# Does a lower furnace pressure save nitrogen in silica carbonitridation?

**Question**

I make silicon nitride from silica and carbon in a pressurised furnace at 1800 K and 10 bar, with a feed of pure N₂:

$$3\,\mathrm{SiO_2}+6\,\mathrm{C}+2\,\mathrm{N_2}\rightarrow\mathrm{Si_3N_4}+6\,\mathrm{CO}$$

I would like to feed as little nitrogen as possible. The reaction makes more gas than it uses, so a lower pressure should favour it. How many moles of N₂ must I feed per mole of Si₃N₄ at 10 bar, and how many would I save by going down to 3 bar at the same temperature?

---

**Answer**

In the model below, going down to 3 bar saves nothing: the demand rises from 32.2 to 61.3 mol of N₂ per mole of Si₃N₄. A smaller reduction, to 3.87 bar, does save nitrogen and brings the demand down to 16.3 mol. The difference comes from silicon carbide, which competes with the nitride.

## Model and conventions

The solids are pure, separate SiO₂, C, Si₃N₄ and SiC. The gas is an ideal mixture of N₂ and CO. The furnace runs steadily, its gas is well mixed, and the solids therefore see the outlet composition throughout. Carbon is in excess and stays in contact with the product. The solids stay long enough for every downhill reaction among these species to proceed.

Let $y$ be the mole fraction of CO at the outlet, $P$ the total pressure and $p_0$ = 1 bar the standard pressure. Then $p_\mathrm{CO}=yP$ and $p_\mathrm{N_2}=(1-y)P$. The demand $n$ is the number of moles of N₂ fed per mole of Si₃N₄ made.

Three reactions matter:

$$3\,\mathrm{SiO_2}+6\,\mathrm{C}+2\,\mathrm{N_2}\rightarrow\mathrm{Si_3N_4}+6\,\mathrm{CO}\tag{1}$$

$$\mathrm{SiO_2}+3\,\mathrm{C}\rightarrow\mathrm{SiC}+2\,\mathrm{CO}\tag{2}$$

$$\mathrm{Si_3N_4}+3\,\mathrm{C}\rightarrow 3\,\mathrm{SiC}+2\,\mathrm{N_2}\tag{3}$$

Six species built from four elements leave two independent reactions. Indeed, three times (2) minus (3) gives (1), so that

$$\Delta G_1^\circ=3\,\Delta G_2^\circ-\Delta G_3^\circ,\qquad K_1=\frac{K_2^3}{K_3},\qquad K_i=e^{-\Delta G_i^\circ/RT}.$$

For the numbers I take two assumed standard reaction Gibbs energies at 1800 K, per mole of reaction as written: $\Delta G_2^\circ$ = −4 kJ/mol and $\Delta G_3^\circ$ = −30 kJ/mol. They give $\Delta G_1^\circ$ = 18 kJ/mol and $K_1$ = 0.300. All numerical results below belong to this model.

Reactions (2) and (3) each contain a single gas, so each is at equilibrium at one partial pressure of that gas:

$$b=p_0\sqrt{K_2}\ \text{ for CO in (2)},\qquad a=p_0\sqrt{K_3}\ \text{ for N}_2\text{ in (3)}.$$

Here $b$ = 1.14 bar and $a$ = 2.72 bar. In the presence of carbon, Si₃N₄ turns into SiC when $p_\mathrm{N_2}<a$, and SiC turns into Si₃N₄ when $p_\mathrm{N_2}>a$.

## A wrong attempt

**This attempt contains an error, and its answer for 3 bar is wrong.**

> **W1.** At equilibrium of reaction (1),
>
> $$\frac{y^6\,(P/p_0)^4}{(1-y)^2}=K_1 .$$
>
> **W2.** One mole of Si₃N₄ uses up 2 mol of N₂ and releases 6 mol of CO. The outlet carries $(1-y)/y$ moles of N₂ per mole of CO, so
>
> $$n=2+\frac{6(1-y)}{y}.$$
>
> **W3.** The feed is pure N₂ at 3 bar. This is above $a$ = 2.72 bar, so Si₃N₄ is the stable product, and W1 and W2 give the demand at 3 bar.
>
> **W4.** Solving W1 gives $y$ = 0.342 at 3 bar, and W2 then gives $n$ = 13.5.
>
> **W5.** At 10 bar the same two equations give $y$ = 0.166 and $n$ = 32.2. Going down to 3 bar therefore saves 57.9 % of the nitrogen. **(Wrong.)**

## The symptom

Take the outlet gas of W4 and work out its partial pressures:

- $p_\mathrm{N_2}=(1-y)P$ = 1.97 bar, which is below $a$ = 2.72 bar.
- $p_\mathrm{CO}=yP$ = 1.03 bar, which is below $b$ = 1.14 bar.

The first line says that the nitride just made is attacked by the carbon beside it. The reaction Gibbs energy of (3) in this gas is

$$\Delta G_3=\Delta G_3^\circ+2RT\ln\frac{p_\mathrm{N_2}}{p_0},$$

which comes to −9.65 kJ/mol. It is negative, so Si₃N₄ and carbon go over to SiC and N₂.

The second line says the same from the side of the silica. The gas was meant to be at equilibrium with silica and carbon, yet these two can still react to SiC and CO, with

$$\Delta G_2=\Delta G_2^\circ+2RT\ln\frac{p_\mathrm{CO}}{p_0},$$

or −3.22 kJ/mol. The two symptoms are tied together. W1 sets $\Delta G_1=0$, and since $\Delta G_1=3\Delta G_2-\Delta G_3$, it follows that $\Delta G_3=3\Delta G_2$. On the curve W1, both reactions that make carbide are downhill together or uphill together.

## The faulty line

The faulty line is **W3**. It tests the stability of the nitride in the feed gas, but the solids sit in the outlet gas, which CO has diluted. The test has to be made with $(1-y)P$ in place of $P$.

W1 and W2 are sound as they stand. W1 is the equilibrium condition of reaction (1), and W2 is a balance of moles. What W3 adds without proof is that reaction (1) describes the product at 3 bar.

## The mended derivation

**Step 1: the balance.** W2 can be written as

$$n=\frac{6}{y}-4 .$$

The demand falls as $y$ rises, so the least demand belongs to the largest $y$ at which nitride can be made and kept.

**Step 2: the nitride must form.** Reaction (1) has to run forwards or, in the limit, stand at equilibrium:

$$\Delta G_1=RT\ln\frac{Q_1}{K_1}\le 0,\qquad Q_1=\frac{(p_\mathrm{CO}/p_0)^6}{(p_\mathrm{N_2}/p_0)^2}=\frac{y^6(P/p_0)^4}{(1-y)^2}.$$

$Q_1$ rises with $y$, so this means $y\le y_e$, where $y_e$ solves $Q_1=K_1$. Both $y$ and $1-y$ are positive, so the positive square root may be taken:

$$\frac{y_e^3}{1-y_e}=k,\qquad k=\sqrt{K_1}\left(\frac{p_0}{P}\right)^2 .$$

This is the cubic $y_e^3+k\,y_e-k=0$. Its real root is

$$y_e=A-\frac{k}{3A},\qquad A=\left(\frac{k}{2}+\sqrt{\frac{k^2}{4}+\frac{k^3}{27}}\right)^{1/3}.$$

The left side of the equation for $k$ has the derivative

$$\frac{d}{dy}\,\frac{y^3}{1-y}=\frac{y^2(3-2y)}{(1-y)^2}>0\qquad(0<y<1),$$

so $y_e$ rises with $k$ and falls with $P$. This is the true part of the idea that a lower pressure helps.

**Step 3: the nitride must last.** Reaction (3) must not run forwards:

$$\Delta G_3=2RT\ln\frac{p_\mathrm{N_2}}{a}\ge 0\quad\Longrightarrow\quad(1-y)P\ge a\quad\Longrightarrow\quad y\le 1-\frac{a}{P}.$$

This is the condition that the wrong attempt leaves out. If $P\le a$, no positive $y$ satisfies it, and no feed of N₂, however large, gives a lasting nitride. If $P>a$ and $y$ lies below the bound, any SiC formed through (2) is turned into Si₃N₄ by the reverse of (3).

**Step 4: both conditions together.** The largest allowed $y$ is the smaller of the two bounds. For $P>a$ the least demand is therefore the larger of two expressions:

$$n_\mathrm{min}=\max\left\{\,2+\frac{6(1-y_e)}{y_e},\;\;2+\frac{6a}{P-a}\right\}.$$

The second expression follows from putting $y=1-a/P$ into W2.

**Step 5: where the two bounds cross.** On the curve $Q_1=K_1$,

$$\left(\frac{p_\mathrm{CO}}{p_0}\right)^3=\sqrt{K_1}\;\frac{p_\mathrm{N_2}}{p_0},$$

so the two partial pressures rise together, and their sum $P$ rises with them. At the point where $p_\mathrm{N_2}=a$, the relation $K_1K_3=K_2^3$ gives

$$\left(\frac{p_\mathrm{CO}}{p_0}\right)^6=K_1K_3=K_2^3\quad\Longrightarrow\quad p_\mathrm{CO}=b .$$

The crossing thus lies at the total pressure

$$P_m=a+b .$$

Above $P_m$ the equilibrium gas of reaction (1) has $p_\mathrm{N_2}>a$, and W1 with W2 gives the right demand. Below $P_m$ it has $p_\mathrm{N_2}<a$, and the carbide condition takes over:

| Total pressure | Least N₂ demand per mole of Si₃N₄ | Change as $P$ is lowered |
|---|---|---|
| $P\ge a+b$ | $2+6(1-y_e)/y_e$ | falls |
| $a<P<a+b$ | $2+6a/(P-a)$ | rises |
| $P\le a$ | no feed suffices | – |

**Step 6: the best pressure.** The demand falls on the way down to $P_m$ and rises below it. Its minimum over all pressures is therefore at $P_m$, where $y=b/(a+b)$ and

$$n_m=2+\frac{6a}{b}.$$

At exactly this point reactions (1), (2) and (3) are all at equilibrium. It is a limit, which is approached from above in $n$.

The N₂ demand $n$ per mole of Si₃N₄ is plotted against the total pressure for each of the two conditions, at 1800 K and with the assumed Gibbs energies. The higher curve at each pressure gives the least demand. It is lowest where the curves cross, at $P_m$, and climbs much more steeply below this pressure than above it.

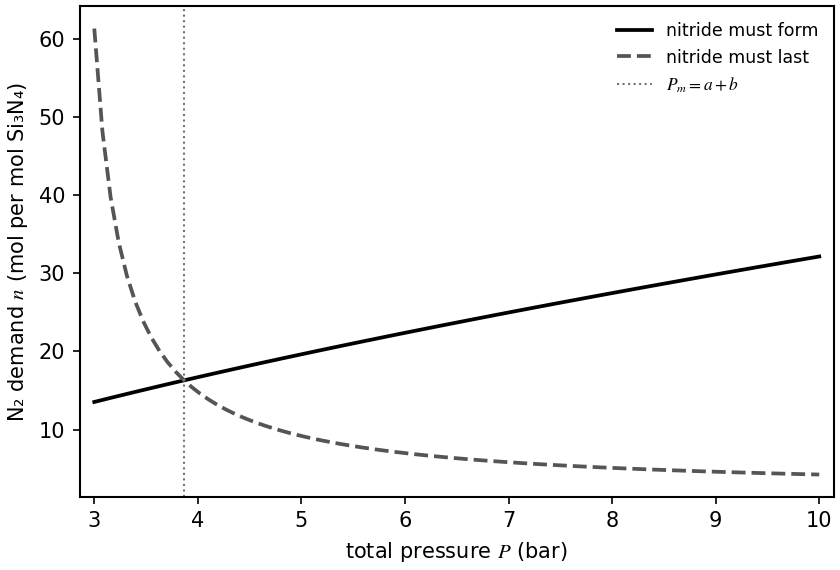

## The size of the error in your furnace

With the assumed Gibbs energies, the crossing lies at $P_m$ = 3.87 bar. Your present 10 bar is above it. There the equilibrium gas has $p_\mathrm{N_2}$ = 8.34 bar, which exceeds $a$, and the figure in W5 for that pressure stands. The proposed 3 bar is below $P_m$. The nitride lasts there only if the CO fraction stays at or below $1-a/P$ = 0.0918, whereas W4 used 0.342.

| Pressure (bar) | $n$ from W1 and W2 | Correct least $n$ |
|---|---|---|
| 10 | 32.2 | 32.2 |
| 3.87 | 16.3 | 16.3 |
| 3 | 13.5 (wrong) | 61.3 |

At 3 bar the wrong attempt understates the demand by a factor of 4.53. Compared with your present operation at 10 bar, it promises a saving of 18.6 mol of N₂ per mole of Si₃N₄. In truth the change costs an extra 29.2 mol, an increase of 90.7 %.

The effect on the product is larger still. Suppose you go down to 3 bar and feed the 13.5 mol of N₂ from W4 for every 3 mol of SiO₂. Let all the silica turn into SiC by reaction (2). No N₂ is used up, 6 mol of CO are released, and the gas has

- $p_\mathrm{CO}$ = 0.921 bar, below $b$, so the silica is indeed used up;
- $p_\mathrm{N_2}$ = 2.08 bar, below $a$, so the carbide does not turn into nitride.

No reaction can lower the Gibbs energy of this state any further. For pure solids and an ideal gas at fixed temperature and pressure, the Gibbs energy is a convex function of the amounts, so the state is the equilibrium. The feed that was meant to yield one mole of Si₃N₄ yields none, and all the silicon leaves as SiC.

To save nitrogen at 1800 K, lower the pressure towards $a+b$ and stop there. In this model that reduces the least demand from 32.2 to 16.3 mol of N₂ per mole of Si₃N₄, a saving of 49.3 %.